Dear colleague,

For fluorine atoms entering your oxide-walled via of aspect ratio 20, the mean flux striking the silicon floor, divided by the flux entering the mouth, is

$$R=\frac{W}{W+s-Ws} \tag{1}$$

under the premises below. Here $s$ is the probability that an atom reacts when it strikes the floor. The transmission probability $W$ is the probability that an atom entering the mouth reaches the floor before it leaves through the mouth again. I shall obtain (1) from a model with three unknown amplitudes, which also gives $W$ in closed form, and then compare that model with the general statement.

### Premises and balance equations

1. The via is a circular cylinder with a flat floor. Lengths are measured in diameters, so the depth $z$ runs from 0 at the mouth to the aspect ratio $A$ at the floor.
2. The flow is steady and free molecular: atoms fly straight between surfaces and collide neither with each other nor with etch products.
3. Atoms enter with a uniform flux $\Gamma_0$ and a cosine distribution of directions. Those that leave through the mouth are lost. All fluxes are given in units of $\Gamma_0$.
4. The oxide wall is assumed inert and re-emits each atom where it lands. The floor consumes an arriving atom with probability $s$ and re-emits it otherwise. Both surfaces emit by the cosine law.
5. The atoms re-emitted by the floor are spread uniformly over it, with flux $E$.

The last two premises give

$$E=(1-s)R. \tag{2}$$

The geometry enters through the view factor of two coaxial discs of unit diameter a distance $x$ apart,

$$G(x)=\left(\sqrt{1+x^2}-x\right)^2 .$$

This is the fraction of the atoms emitted by one disc that pass through the other without touching the wall. The fraction landing on the wall between $x$ and $x+dx$ is therefore $-G'(x)\,dx$. That ring has area $\pi\,dx$ and the disc has area $\pi/4$, so unit emission from the disc puts on the wall the flux

$$P(x)=-\frac{G'(x)}{4}=\frac{1+2x^2}{2\sqrt{1+x^2}}-x .$$

By reciprocity of view factors, $P(x)$ is also the probability that an atom leaving the wall crosses a given cross-section a distance $x$ away on its next flight. The probability per unit length that it lands at that distance is $K(x)=-P'(x)$.

Let $j(z)$ be the flux striking the wall, which equals the flux leaving it. With the abbreviations

$$g=G(A),\qquad \langle u,v\rangle=4\int_0^A u(z)\,v(z)\,dz,$$

$$(Lj)(z)=j(z)-\int_0^A K(|z-z'|)\,j(z')\,dz',$$

the balances on the wall and on the floor read

$$Lj=P(z)+E\,P(A-z), \tag{3}$$

$$R=g+\langle P(A-z),\,j\rangle . \tag{4}$$

An atom leaving the wall next meets the mouth, the floor or the wall, and an atom leaving the mouth next meets the floor or the wall. These two facts are the sum rules

$$L1=P(z)+P(A-z),\qquad \langle 1,P\rangle=1-g. \tag{5}$$

### The three-amplitude model

I allow the wall flux a constant and a tilt,

$$j(z)=a+b\,\phi(z),\qquad \phi(z)=1-\frac{2z}{A},$$

and require (3) to hold after projection on $1$ and on $\phi$. The unknowns are $a$, $b$ and $R$. The operator $L$ commutes with reflection about the middle of the via, under which the constant is even and $\phi$ is odd, so it does not couple the two modes.

By (5), the even mode has $\langle 1,L1\rangle=2(1-g)$. The odd mode needs two integrals, $m=\langle\phi,P\rangle$ and $D=\langle\phi,L\phi\rangle$. Integration by parts gives

$$L\phi=P(z)-P(A-z)+\frac{G(z)-G(A-z)}{2A},$$

and, with $q=\sqrt{1+A^2}$,

$$m=1+g-\frac{2}{A}\int_0^A G\,dz=\frac{2}{3A}\left[A^3+(2-A^2)\,q-2\right],$$

$$D=2m+\frac{4}{A}\int_0^A G\phi\,dz=\frac{2}{A^2}\left[Aq-\operatorname{arsinh}A\right].$$

Reflection turns $\langle\phi,P(A-z)\rangle$ into $-m$. The two projections of (3) and the floor balance (4) thus become

$$2(1-g)\,a=(1-g)(1+E),$$

$$D\,b=m\,(1-E),$$

$$R=g+(1-g)\,a-m\,b .$$

The first equation makes the mean wall flux the average of the two end emissions, $a=(1+E)/2$. The second makes the tilt proportional to their difference, $b=m(1-E)/D$. Inserting both in the third gives

$$R=W_1+(1-W_1)\,E,\qquad W_1=\frac{1+g}{2}-\frac{m^2}{D}. \tag{6}$$

A floor that returns nothing has $E=0$ and receives $R=W_1$, so $W_1$ is the transmission probability of the model. Eliminating $E$ with (2) gives

$$R=\frac{W_1}{1-(1-s)(1-W_1)}=\frac{W_1}{W_1+s-W_1s},$$

which is (1) for every $A$ and $s$.

Dropping the tilt leaves a two-amplitude model that also obeys (1), with $W_0=(1+g)/2$. Since $g$ is positive, $W_0$ stays above 1/2 at any depth. The tilt is thus the mode that lets a deep via transmit less than half of the entering atoms.

### Numbers for your via

At $A$ = 20 the direct fraction is $g$ = 6.24 × 10⁻⁴, and the two integrals are $m$ = 0.93521 and $D$ = 1.9841. The constant mode alone gives $W_0$ = 0.5003, and the tilt lowers this to $W_1$ = 0.05949.

The reaction probabilities in the table are assumed parameters, so the entries belong to the model and are not data for fluorine on silicon. The product $sR$ is the fraction of the entering atoms that the floor consumes.

| assumed $s$ | floor flux $R$ | uptake $sR$ | wall flux at the top, $a+b$ | wall flux at the bottom, $a-b$ |
|---|---|---|---|---|
| 0.001 | 0.984 | 9.84 × 10⁻⁴ | 0.9995 | 0.984 |
| 0.01 | 0.863 | 0.00863 | 0.9958 | 0.859 |
| 0.1 | 0.387 | 0.0387 | 0.9813 | 0.367 |
| 1 | 0.0595 | 0.0595 | 0.9714 | 0.0286 |

As $s\to0$, both $R$ and $E$ tend to 1 and the tilt vanishes: the via fills until every surface receives the flux of the mouth. At $s=1$ each atom strikes the floor at most once, and $R=W_1$. The crossover follows from writing (1) as

$$\frac1R=1+s\,\frac{1-W}{W}.$$

The floor flux is halved at $s=W/(1-W)$, which is 0.0633 in the model. For the floor to receive nearly the full flux, $s$ must be small compared with this value, a stronger demand than being small compared with 1.

Compared with a shallower via of $A$ = 5, yours loses its floor flux at a smaller $s$, and a deeper one of $A$ = 80 loses it at a smaller $s$ still, as the plot of (1) with $W=W_1$ shows. Each of these curves falls from nearly 1 to its own $W_1$ at $s=1$, and that for your via, $A$ = 20, passes through 1/2 at the marked value $s$ = 0.0633. The remaining curve uses $W_0$ for your via and never falls below 1/2, so dropping the tilt misses most of the depletion at large $s$.

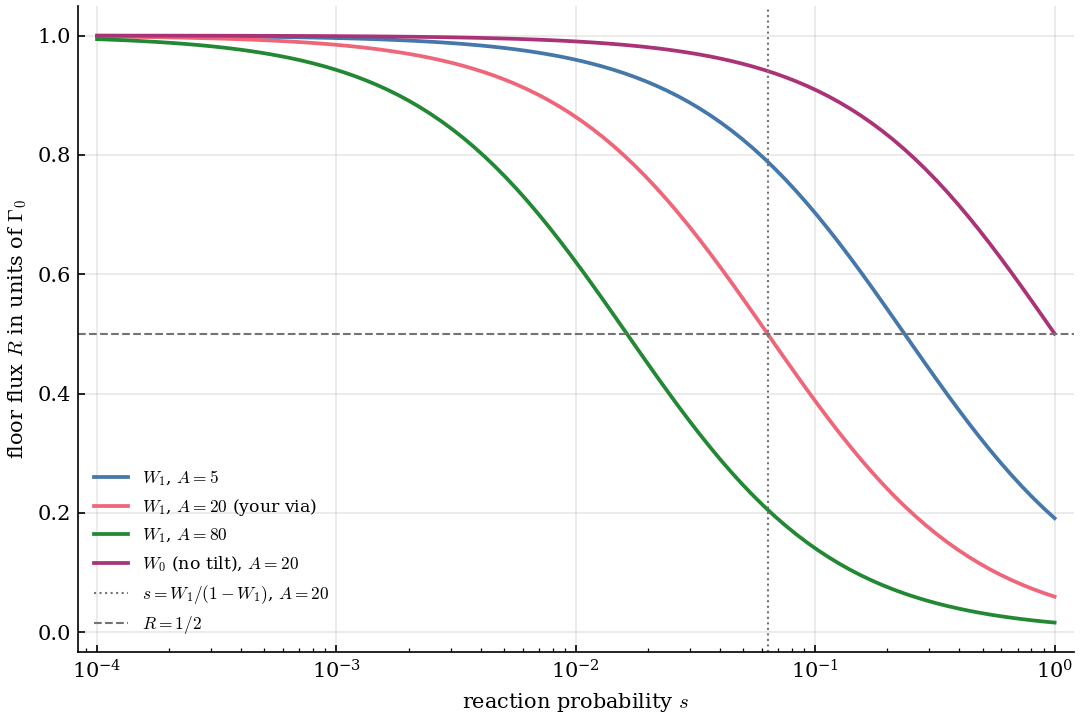

### The general statement

Take a hole of any shape whose flat floor has the area of its mouth, keep premises 2 to 5, and put no restriction on the wall flux. The transport is linear in the two sources, the mouth and the floor, so $R=\alpha+\beta E$ with coefficients fixed by the geometry.

For $E=0$ the floor counts first arrivals, and the equality of the areas gives $\alpha=W$. For $E=1$, unit flux on every surface satisfies all the balances, because the view factors from each point add up to 1. This solution is unique, since with the sources off the hole empties. Hence $\alpha+\beta=1$, and

$$R=W+(1-W)\,E .$$

Together with (2), this proves (1). The coefficient $1-W$ is the probability that an atom leaving the floor comes back to it, so (1) also counts first, second and later strikes:

$$R=W\sum_{n=0}^{\infty}\left[(1-s)(1-W)\right]^n .$$

The proof uses linearity and the uniform solution. The small model is linear and has the constant among its modes, which is why it reproduces the form of (1) without error. As long as the constant is among them, the choice of wall modes affects the value of $W$ and nothing else in (1).

For the cylinder, the sign of the error in $W_1$ can be fixed. Put $E=0$ and write the unrestricted solution as $j=\tfrac12+\psi$. Equations (3) and (5) give $L\psi=\tfrac12[P(z)-P(A-z)]$, so $\psi$ is odd, and (4) gives

$$W=\frac{1+g}{2}-\langle\psi,L\psi\rangle .$$

The operator $L$ is symmetric and positive, because the kernel $K$ is symmetric, is non-negative and integrates over the wall to less than 1. Since $m=\langle\phi,L\psi\rangle$, the Cauchy–Schwarz inequality gives $m^2\le D\,\langle\psi,L\psi\rangle$, and therefore $W\le W_1$.

Adding $\phi^3$ as a further mode replaces $m^2/D$ in (6) by $v^{\mathsf T}M^{-1}v$, where $v_i=\langle\phi^i,P\rangle$ and $M_{ik}=\langle\phi^i,L\phi^k\rangle$ for $i,k\in\{1,3\}$. Numerical integration for your via then gives a transmission probability of 0.05946, which is 0.057 percent below $W_1$.

### A floor that re-emits where it is struck

To drop premise 5, divide the floor into $N$ patches of equal area, each re-emitting the atoms that it receives and does not consume. Let $Q_{ik}$ be the probability that an atom leaving patch $k$ next strikes the floor on patch $i$, after any number of wall collisions. Reciprocity makes $Q$ symmetric. Its entries are non-negative and its row sums are below 1, so $T=I-Q$, with $I$ the unit matrix, has positive eigenvalues $t_k$.

Let $\mathbf w$ hold the first-arrival fluxes on the patches, whose mean is $W$, and let $\mathbf 1$ be the vector of ones. The uniform solution requires $\mathbf w+Q\mathbf 1=\mathbf 1$, that is, $\mathbf w=T\mathbf 1$. The total fluxes $\mathbf r$ obey $\mathbf r=\mathbf w+(1-s)Q\mathbf r$. Expanding $\mathbf 1$ in the orthonormal eigenvectors $\mathbf e_k$ of $T$ gives their mean as

$$R=\sum_k c_k\,h(t_k),\qquad h(t)=\frac{t}{s+(1-s)\,t},$$

where the weights $c_k=(\mathbf 1\cdot\mathbf e_k)^2/N$ satisfy $\sum_k c_k=1$ and $\sum_k c_kt_k=W$. For $0<s<1$ the function $h$ is increasing and strictly concave, so Jensen's inequality gives

$$R\le h(W)\le h(W_1). \tag{7}$$

Here $h(W)$ is the right side of (1). The first inequality becomes an equality when all the weight lies on one eigenvalue, which means that the first arrivals are uniform over the floor. Both limits of (1) survive for any $N$, because $h\to1$ as $s\to0$ and $h(t)=t$ at $s=1$.

Two patches show the loss in closed form. Give them first-arrival fluxes $W(1\pm\epsilon)$ and an exchange probability $Q_{12}=\kappa$. In the basis of their sum and difference, $T$ has diagonal entries $W$ and $W+2\kappa$ and off-diagonal entry $\epsilon W$. Eliminating the difference gives

$$R=h(W_{\rm eff}),\qquad W_{\rm eff}=W-\frac{(1-s)\,\epsilon^2W^2}{s+(1-s)(W+2\kappa)} .$$

The correction is of second order in the nonuniformity $\epsilon$. With $W=W_1$, $s$ = 0.1 and the assumed values $\epsilon$ = 0.2 and $\kappa$ = 0.4, the mean floor flux lies 0.16 percent below (1).

### What follows for your measurements

Suppose that an open silicon surface receives the flux $\Gamma_0$, and that it has the same $s$ and loses the same amount of silicon per reacted atom as the floor. Then $R$ is the ratio of the two etch rates at the current depth, and (1) inverts to

$$s=\frac{W\,(1-R)}{R\,(1-W)} .$$

Because $h$ decreases with $s$, the bound (7) makes the value inferred with $W_1$ an upper bound on $s$.

The uptake obeys

$$\frac{1}{sR}=\frac1s+\frac{1-W}{W},\qquad \frac{d\ln(sR)}{d\ln s}=R. \tag{8}$$

A small relative change in $s$ therefore appears in the floor's etch rate reduced by the factor $R$. In the model, raising $s$ from 0.1 to 1 multiplies the open-surface rate by 10 and the floor rate by 1.54.

For the fluorination step of an atomic layer etch, assume $n_0$ sites per unit area, each binding one atom, with a uniform coverage $\theta$ and $s=s_0(1-\theta)$. Assume also that the gas is in its steady state at each coverage. Then $n_0\,d\theta/d\tau=\Gamma_0\,sR$ in time $\tau$, and integrating with (8) from a bare floor gives

$$\frac{\Gamma_0\tau}{n_0}=-\frac{\ln(1-\theta)}{s_0}+\frac{1-W}{W}\,\theta .$$

The first term is the dose that an open surface needs, and the second is the extra dose for transport down the via. For an assumed $s_0$ = 0.1 and a target coverage of 0.99, the model gives 46.1 and 15.7 atoms per site for these terms. The floor then needs 1.34 times the exposure of the open surface, although it starts with a fraction 0.387 of the flux.